# Complete scaling: singular diameter and Yang–Yang anomaly

Below its critical temperature $T_c$, a one-component fluid such as SF₆ separates into a liquid of number density $\rho_+$ and a vapour of number density $\rho_-$. The coexistence curve has the **diameter** $\rho_d=(\rho_++\rho_-)/2$ and the **half-width** $\Delta\rho=(\rho_+-\rho_-)/2$. Subscript $c$ marks critical values, and subscript $\sigma$ marks values along coexistence.

## General statement

Reduce the temperature, pressure and chemical potential as

$$t=\frac{T-T_c}{T_c},\qquad \hat p=\frac{p-p_c}{\rho_ck_BT_c},\qquad \hat\mu=\frac{\mu-\mu_c}{k_BT_c}.$$

Complete scaling postulates that all three mix into the scaling fields, taken here to be linear:

$$\tilde p=\hat p-k_0t-\hat\mu,\qquad \tilde t=t-l_1\hat\mu-j_1\hat p,\qquad \tilde h=\hat\mu-k_1t-j_2\hat p .$$

The remaining premises are:

- The equation of state is $\tilde p=W(\tilde t,\tilde h)$, with $W$ even in $\tilde h$. Both $W$ and its first derivatives vanish at the critical point, and $j_2<1$.
- Coexistence is the line $\tilde h=0$, $\tilde t<0$, on which $\tilde t$ is proportional to $t$ to leading order.
- On this line $m=\partial W/\partial\tilde h\simeq\pm b|t|^\beta$ in the two phases, while $q=\partial W/\partial\tilde t\simeq-q_0|t|^{1-\alpha}$ is common to both. Here $b,q_0,\beta>0$ and $0\le\alpha<1$. For $\alpha=0$, read $|t|^{1-\alpha}$ as $|t|\ln(1/|t|)$.

### Diameter

The Gibbs–Duhem relation gives $\rho/\rho_c=(\partial\hat p/\partial\hat\mu)_t$. Inserting the fields into $d\tilde p=m\,d\tilde h+q\,d\tilde t$ at fixed $t$ yields

$$\frac{\rho}{\rho_c}=\frac{1+m-l_1q}{1+j_2m+j_1q}=1+(1-j_2)m-j_2(1-j_2)m^2-(l_1+j_1)q+\dots\tag{1}$$

Terms odd in $m$ form the half-width, $\Delta\rho/\rho_c\simeq B|t|^\beta$ with $B=(1-j_2)b$. Even terms form the diameter:

$$\frac{\rho_d}{\rho_c}=1+A_{2\beta}|t|^{2\beta}+A_{1-\alpha}|t|^{1-\alpha}+A_1|t|+\dots,\tag{2}$$

$$A_{2\beta}=-\frac{j_2}{1-j_2}B^2,\qquad A_{1-\alpha}=(l_1+j_1)q_0 .$$

$A_1$ collects the terms linear in $|t|$. The dots include higher powers and products of $m^2$ and $q$.

### Heat capacity

A two-phase sample of $N$ particles in a volume $V$ has the Helmholtz energy $N\mu_\sigma-Vp_\sigma$. Two temperature derivatives give the Yang–Yang relation. At overall density $\rho_c$, with primes denoting $d/dt$, it reads

$$\frac{C_V}{Nk_B}=(1+t)\left(\hat p_\sigma''-\hat\mu_\sigma''\right).\tag{3}$$

On $\tilde h=0$ we have $(1-j_2)\hat p_\sigma=(k_0+k_1)t+W$. The slope $\hat p_\sigma'$ therefore contains $q$, and $\hat p_\sigma''$ diverges. The same condition gives $\hat\mu_\sigma''=j_2\hat p_\sigma''$, so for $j_2\ne0$ the curvature of the chemical potential diverges too. This is the **Yang–Yang anomaly**. The chemical-potential share of $C_V$ is

$$R_\mu=\frac{-\hat\mu_\sigma''}{\hat p_\sigma''-\hat\mu_\sigma''}=-\frac{j_2}{1-j_2},\qquad\text{so that}\qquad A_{2\beta}=R_\mu B^2.\tag{4}$$

For $j_2=0$, the share vanishes and (1) gives $\rho_d/\rho_c=(1-l_1q)/(1+j_1q)$, which is free of $m$. The $2\beta$ term disappears and the $1-\alpha$ term survives. Revised scaling is the case $j_1=j_2=0$.

## A model with two states per cell

Take $M$ cells on a periodic square lattice. Each is occupied ($\sigma_i=1$) or empty ($\sigma_i=-1$), with occupation $n_i=(1+\sigma_i)/2$. There is no kinetic energy. With $\langle ij\rangle$ running over the nearest-neighbour bonds, two per cell, define

$$N=\sum_in_i,\qquad E=-\epsilon\sum_{\langle ij\rangle}n_in_j,$$

$$V=v\Big[M+\lambda\sum_i\sigma_i-\kappa\sum_{\langle ij\rangle}\big(\sigma_i\sigma_j-1/\sqrt2\big)\Big],$$

where $\epsilon,v>0$. The parameter $\lambda$ gives occupied and empty cells different volumes, and $\kappa$ does the same for like and unlike bonds. We require $|\lambda|+(2+\sqrt2)|\kappa|<1$, which keeps $V$ positive.

Let $Y$ be the sum of $\exp[-(E+pV-\mu N)/k_BT]$ over configurations. Up to a constant, the exponent is that of an Ising model, $K\sum_{\langle ij\rangle}\sigma_i\sigma_j+h\sum_i\sigma_i$, with

$$K=\frac{\epsilon/4+\kappa pv}{k_BT},\qquad h=\frac{\epsilon+\mu/2-\lambda pv}{k_BT}.\tag{5}$$

The number of cells is taken to adjust freely, so its conjugate potential vanishes: $M^{-1}\ln Y\to0$ as $M\to\infty$. Writing $f(K,h)$ for the logarithm of the Ising partition function per site, this condition is the equation of state

$$(1+\sqrt2\kappa)pv-\tfrac12(\epsilon+\mu)=k_BT\,f(K,h).\tag{6}$$

## Closed-form solution

At $h=0$, the Onsager–Yang solution gives $f$, the bond sum per site $u=\partial f/\partial K$, and the spontaneous magnetisation $m_0$. With $K=\xi/2$ and $z=2\sinh\xi/\cosh^{2}\xi$,

$$f=\ln(2\cosh\xi)+\frac1\pi\int_0^{\pi/2}\ln\frac{1+\sqrt{1-z^2\sin^2\theta}}{2}\,d\theta,$$

$$u=\coth\xi\left[1+\frac2\pi\left(2\tanh^{2}\xi-1\right)\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-z^2\sin^2\theta}}\right],$$

$$m_0=\left(1-\sinh^{-4}\xi\right)^{1/8}\qquad(K>K_c).$$

The critical coupling obeys $\sinh2K_c=1$, where $u=\sqrt2$. Define $s=u-\sqrt2$, $D=1-\lambda+\sqrt2\kappa$ and $G=DK-\kappa f$. Solving (5) and (6) at $h=0$ gives the coexistence line with $K\ge K_c$ as parameter:

$$k_BT=\frac{\epsilon(D-2\kappa)}{4G},\qquad p_\sigma v=\frac{\epsilon(f-\xi)}{4G},\qquad \mu_\sigma=2\lambda vp_\sigma-2\epsilon.\tag{7}$$

Since $0\le s\le2-\sqrt2$, the bound on $\lambda$ and $\kappa$ makes both $D-2\kappa$ and $g=dG/dK=1-\lambda-\kappa s$ positive. Hence $T$ falls as $K$ rises.

Each phase has density $\langle N\rangle/\langle V\rangle$, so $\rho_c=1/(2v)$ and

$$\frac{\rho_\pm}{\rho_c}=\frac{1\pm m_0}{1\pm\lambda m_0-\kappa s}.\tag{8}$$

With $c=1-\kappa s$, the half-sum and half-difference are

$$\frac{\rho_d}{\rho_c}=\frac{c-\lambda m_0^2}{c^2-\lambda^2m_0^2},\qquad \frac{\Delta\rho}{\rho_c}=\frac{(c-\lambda)m_0}{c^2-\lambda^2m_0^2}.\tag{9}$$

## Comparison with the general statement

### Mixing coefficients

In reduced variables, (5) and (6) become

$$h=\frac{\tilde h}{2(1+t)},\qquad K-K_c=-\frac{K_c\tilde t}{1+t},\qquad \tilde p=2(1+t)\left[f-f_c-\sqrt2(K-K_c)\right],$$

with

$$j_2=\lambda,\qquad j_1=\frac{\kappa}{2K_c},\qquad k_0=2(f_c-\sqrt2K_c),\qquad k_1=l_1=0.$$

The factor $1+t$ is constant in the derivative that defines the density, so (1) applies with $m=\pm m_0$ and $q=-2K_cs$. It then coincides with (8).

### Amplitudes

Put $\delta=K-K_c$. From $1+t=G_c/G$ follows $\delta\simeq\tau|t|$, with $\tau=G_c/(1-\lambda)$. For small $\delta$,

$$m_0\simeq(8\sqrt2\,\delta)^{1/8},\qquad s\simeq\frac8\pi\,\delta\ln\frac{\sqrt2}{\delta}-2\delta,$$

so $\beta=1/8$ and $\alpha=0$. Expanding (9) in $s$ gives

$$\frac{\rho_d}{\rho_c}=1-\frac{\lambda(1-\lambda)m_0^2}{1-\lambda^2m_0^2}+\kappa s+O(sm_0^{2}).$$

The amplitudes are therefore

$$B=(1-\lambda)(8\sqrt2\,\tau)^{1/8},\qquad A_{2\beta}=-\lambda(1-\lambda)(8\sqrt2\,\tau)^{1/4},\qquad A_{1-\alpha}=\frac{8\kappa\tau}{\pi},$$

$$A_1=\kappa\tau\left(\frac8\pi\ln\frac{\sqrt2}{\tau}-2\right)-8\sqrt2\,\tau\lambda^7(1-\lambda).$$

The last term of $A_1$ comes from $m_0^8$. For $\lambda\ne0$, the powers $m_0^4$ and $m_0^6$ add terms in $|t|^{1/2}$ and $|t|^{3/4}$. These belong to the dots in (2), yet they outweigh $|t|\ln(1/|t|)$ as $t\to0$.

### Chemical-potential share

Differentiating (7) gives $\hat p_\sigma'=2(f-Ku)/g$ and $\hat\mu_\sigma''=\lambda\hat p_\sigma''$. Equation (3) becomes

$$\frac{C_V}{Nk_B}=2(1-\lambda)\frac{G^2}{g^3}\frac{du}{dK}\simeq\frac{16\tau^2}{\pi}\ln\frac1{|t|}.$$

The share is $R_\mu=-\lambda/(1-\lambda)$ at every temperature for which $\rho_-<\rho_c<\rho_+$. It equals the ratio $A_{2\beta}/B^2$ of the amplitudes above, as (4) requires.

## Numbers

Assume $\lambda=$ −0.25 and $\kappa=$ 0.05. All values below belong to this model fluid and are not properties of SF₆.

| Quantity | Value |
|---|---|
| $k_BT_c/\epsilon$ | 0.570 |
| $k_0$ | 0.613 |
| $j_1$ | 0.0567 |
| $\tau$ | 0.428 |
| $B$ | 1.523 |
| $A_{2\beta}$ | 0.4637 |
| $A_{1-\alpha}$ | 0.0545 |
| $A_1$ | 0.0227 |
| $R_\mu$ | 0.200 |

The heat capacity $C_V/(Nk_B)$ diverges as 0.935 $\ln(1/|t|)$. The pressure term supplies 0.748 of this coefficient and the chemical-potential term 0.187.

Equations (7) to (9) give three points on the coexistence curve:

| $\delta$ | 0.01 | 0.0001 | 0.000001 |
|---|---|---|---|
| $-t$ | 0.0228 | 2.33 × 10⁻⁴ | 2.33 × 10⁻⁶ |
| $\Delta\rho/\rho_c$ | 0.986 | 0.542 | 0.302 |
| $\rho_d/\rho_c-1$ | 0.192 | 0.0581 | 0.0182 |
| $A_{2\beta}(-t)^{1/4}$ | 0.180 | 0.0573 | 0.0181 |
| $\rho_c(\rho_d-\rho_c)/\Delta\rho^2$ | 0.198 | 0.198 | 0.199 |
| $\rho_d/\rho_c-1$ for $\lambda=0$ | 0.00524 | 1.12 × 10⁻⁴ | 1.70 × 10⁻⁶ |

At all three points the density ratio $\rho_c(\rho_d-\rho_c)/\Delta\rho^2$ lies within 2% of the heat-capacity share $R_\mu$.

The last row keeps $\kappa$ and $\delta$ and sets $\lambda=j_2=0$. Then $R_\mu=0$, and the diameter shift is $\kappa s/(1-\kappa s)$, which starts with the $|t|\ln(1/|t|)$ term. At the smallest $\delta$, removing the pressure from $\tilde h$ reduces the shift by a factor of 1.1 × 10⁴.

The gap between the diameter shifts with and without pressure in $\tilde h$ widens steadily on logarithmic axes as the critical point is approached. The figure shows $\rho_d/\rho_c-1$ from (9) against $\delta$, which is proportional to $|t|$ near $T_c$, for $\lambda=$ −0.25 and for $\lambda=0$, both at $\kappa=$ 0.05. The first curve stays close to the leading term $A_{2\beta}(-t)^{1/4}$, with slope $2\beta=1/4$, while the second falls much faster, as $\delta\ln(1/\delta)$.

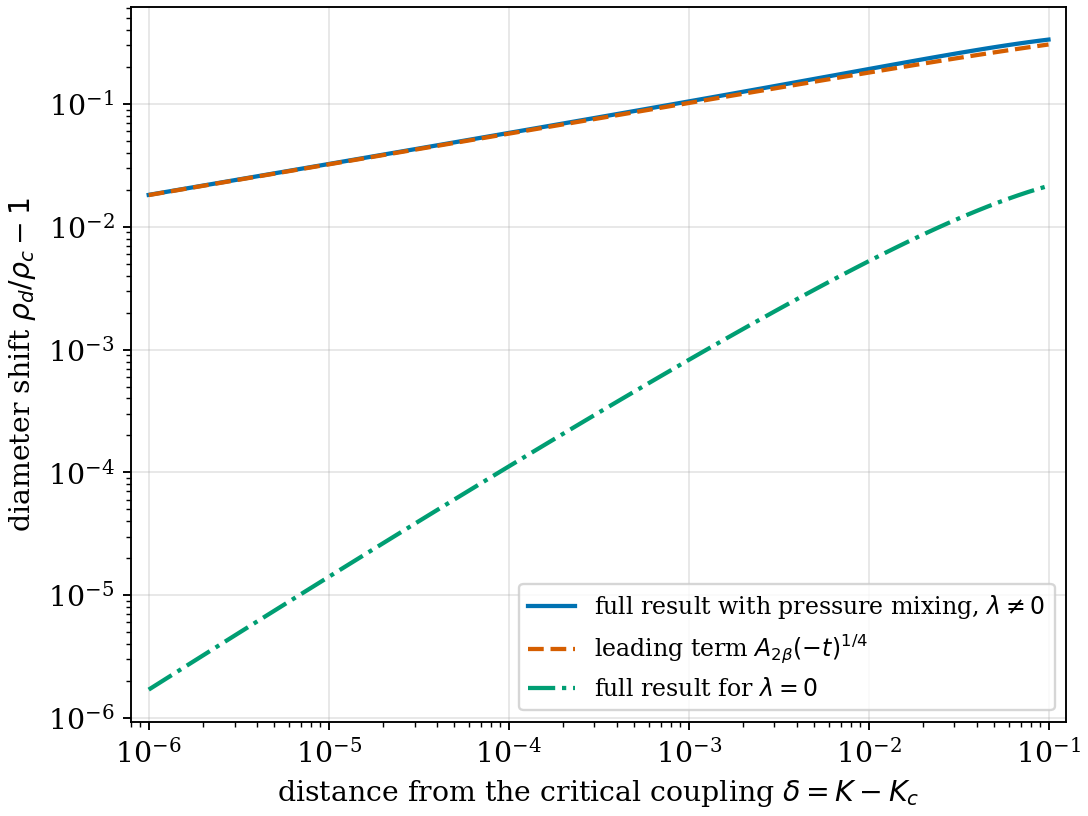

